Uniform channel in the correlated number and mobility fluctuation formula

STATEMENT

In an n-channel transistor, an electron captured by an acceptor-like trap shifts the flat-band voltage and adds Coulomb scattering. For a uniform channel the two effects combine to

S_Id/I_d² = (g_m/I_d)² S_Vfb (1 + Λ)²,  Λ = α μ C_ox I_d/g_m.  (1)

The assumption examined here is that the inversion charge is the same from source to drain. At a finite drain voltage V_d it is not, and under the premises below (1) becomes

S_Id/I_d² = (g_m/I_d)² S_Vfb [(1 + Λ)² + K(u)],  (2)

u = V_d g_m/I_d,  K(u) = (1/u) ln[(2 + u)/(2 − u)] − 1 = u²/12 + u⁴/80 + …

The first correction is therefore u²/12 inside the bracket. Relative to (1) it is

ρ ≈ u²/[12 (1 + Λ)²].  (3)

The correction to (1) has no term linear in u, provided that g_m and I_d are taken at the same V_d as the noise.

CONVENTIONS AND PREMISES

I_d is the drain current, g_m = ∂I_d/∂V_g at fixed V_d and fixed trap occupation, μ the electron mobility, and C_ox the capacitance per area of the complete gate stack. S_Id and S_Vfb are spectral densities with the same frequency convention. S_Vfb belongs to the flat-band voltage averaged over the gate area.

The channel has length L and width W, with x running from source to drain. The channel potential V(x) obeys V(0) = 0 and V(L) = V_d. The gate overdrive is V_ov, and 0 < V_d < V_ov. The magnitude of the inversion charge per area is C_ox(V_ov − V). The current is drift current along x, and it follows the trap charge quasi-statically at fixed terminal voltages.

The trapped charge is represented by an equivalent sheet at the silicon–dielectric interface. Its local fluctuation, averaged over the width, shifts the flat-band voltage by v(x). An acceptor-like trap is neutral when empty and negative when filled, so capture makes v positive and raises the magnitude of the trapped charge per area by C_ox v. The scattering coefficient α > 0 is constant and defined by

δ(1/μ) = α C_ox v.

Apart from this change, μ depends neither on position nor on gate voltage. The fluctuations at different x are uncorrelated and equally strong along the channel. Their cross-spectrum is L S_Vfb δ(x − x′), which returns S_Vfb when averaged over x and x′.

Two abbreviations are used: V_m = V_ov − V_d/2 and θ = α μ C_ox.

WHERE THE ASSUMPTION ENTERS

If the inversion charge is uniform, a given v has the same effect on the current wherever it occurs. One factor, g_m/I_d + θ, then multiplies the area average of v, and squaring it gives (1). In a non-uniform channel the factor depends on x. The noise contains the mean of its square, whereas (1) contains the square of its mean. The difference is the variance of the factor along the channel.

PROOF

Step 1: current and transconductance. Without fluctuations,

I_d = W μ C_ox (V_ov − V) dV/dx.

Integration from source to drain gives

I_d = (W/L) μ C_ox V_m V_d.

Differentiation with respect to V_g, which changes V_ov by the same amount, gives g_m = (W/L) μ C_ox V_d. Hence g_m/I_d = 1/V_m, u = V_d/V_m and Λ = θ V_m.

Step 2: response to a local fluctuation. With v(x) present,

I_d (1/μ + α C_ox v) = W C_ox (V_ov − v − V) dV/dx.

Integrate over x at fixed end potentials. The term in V_ov − V again gives W C_ox V_m V_d, even though the potential profile has changed, because its integral depends on the end potentials alone. To first order in v, the remaining term may use the unperturbed gradient

dV/dx = I_d/[W μ C_ox (V_ov − V)].

Subtracting the unperturbed equation and dividing by I_d L/μ yields

δI_d/I_d = −(1/L) ∫₀ᴸ [θ + 1/(V_ov − V)] v(x) dx.  (4)

Both terms in the bracket are positive: capture removes mobile electrons and lowers the mobility of those that remain. This fixes the plus sign in (1).

Step 3: noise. Inserting the cross-spectrum into (4) gives

S_Id/I_d² = S_Vfb ⟨[θ + 1/(V_ov − V)]²⟩,

where ⟨…⟩ is the average over x. The unperturbed current equation turns this into an average over potential:

dx/L = (V_ov − V) dV/(V_m V_d).

The two averages needed are

⟨1/(V_ov − V)⟩ = 1/V_m,

⟨1/(V_ov − V)²⟩ = ln[V_ov/(V_ov − V_d)]/(V_m V_d).

The first equals g_m/I_d, so the cross term between number and mobility fluctuations keeps the form it has in (1). With V_ov = V_m(1 + u/2) and V_ov − V_d = V_m(1 − u/2), the second equals [1 + K(u)]/V_m². Adding the terms gives (2).

Step 4: first correction. For 0 < u < 2,

ln[(2 + u)/(2 − u)] = u + u³/12 + u⁵/80 + …

Dividing by u and subtracting 1 gives the series for K. Its leading term, divided by (1 + Λ)², is (3). This completes the proof.

SIZE FOR A SILICON TRANSISTOR WITH HfO₂

Take a model n-channel silicon transistor with an HfO₂ gate stack at V_ov = 0.5 V. The assumed parameters are C_ox = 0.02 F/m², μ = 200 cm²/(V s) and α = 10⁴ V s/C. They give θ = 4 V⁻¹. The results belong to this model.

The table compares the leading correction (3) with the full ratio K(u)/(1 + Λ)².

V_d (mV) | u | Λ | leading ρ (%) | full ρ (%)
50 | 0.105 | 1.90 | 0.0110 | 0.0110
100 | 0.222 | 1.80 | 0.0525 | 0.0529
200 | 0.500 | 1.60 | 0.308 | 0.320

In all three rows the correction is below one percent of the uniform-channel result. With α = 0 and the other parameters unchanged, the full correction at 50 mV would be 0.0925 % instead of 0.0110 %. Coulomb scattering lowers the relative correction because it adds a position-independent part to the response, while the variance stays the same.

CONSEQUENCES

The absolute correction to S_Id/I_d² is, to leading order, S_Vfb V_d²/(12 V_m⁴). It does not contain α.

K(u) is positive for 0 < u < 2, since it is a variance divided by a squared mean. Formula (1) therefore gives less current noise than (2) for the same S_Vfb. Conversely, extracting S_Vfb from a current-noise spectrum with (1) overestimates it by the factor 1 + K(u)/(1 + Λ)².

The small size of the correction relies on using the actual ratio g_m/I_d. Replacing it by its zero-drain-voltage limit 1/V_ov in (1) introduces an error linear in V_d. The result with g_m/I_d = 1/V_m exceeds the result with 1/V_ov by the relative amount

V_d/[V_ov (1 + θ V_ov)]

to first order. At V_d = 50 mV the full difference between these two versions of (1) is 3.54 %, which is larger than the non-uniformity correction of 0.0110 %. The ratio g_m/I_d thus already carries the whole linear effect of the drain voltage, and the variance along the channel adds a correction to (1) that begins at second order.

Step 4, the first correction, is illustrated by plotting the leading and full ρ against V_d, together with the difference between the two versions of (1), at fixed V_ov = 0.5 V and θ = 4 V⁻¹. Toward small V_d both forms of ρ merge and fall as V_d², while the difference caused by using 1/V_ov falls only linearly and stays above them throughout the plotted range. As V_d approaches V_ov, the full ρ rises visibly above its leading term.

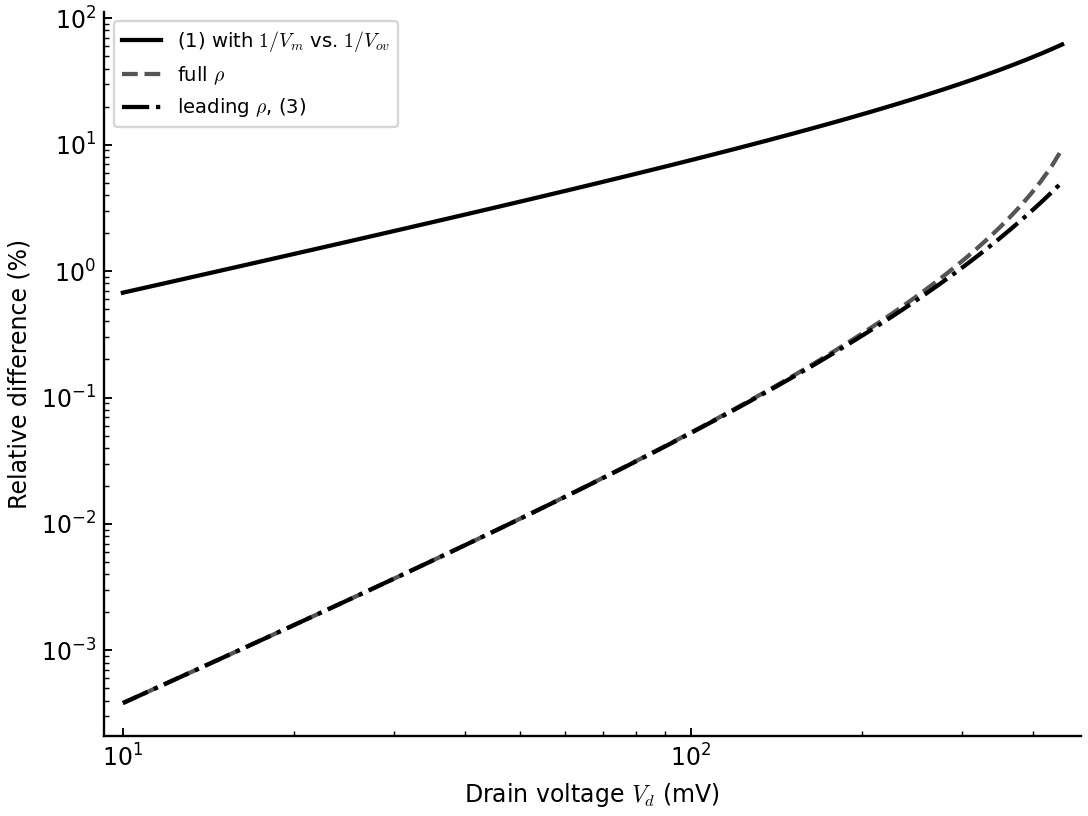

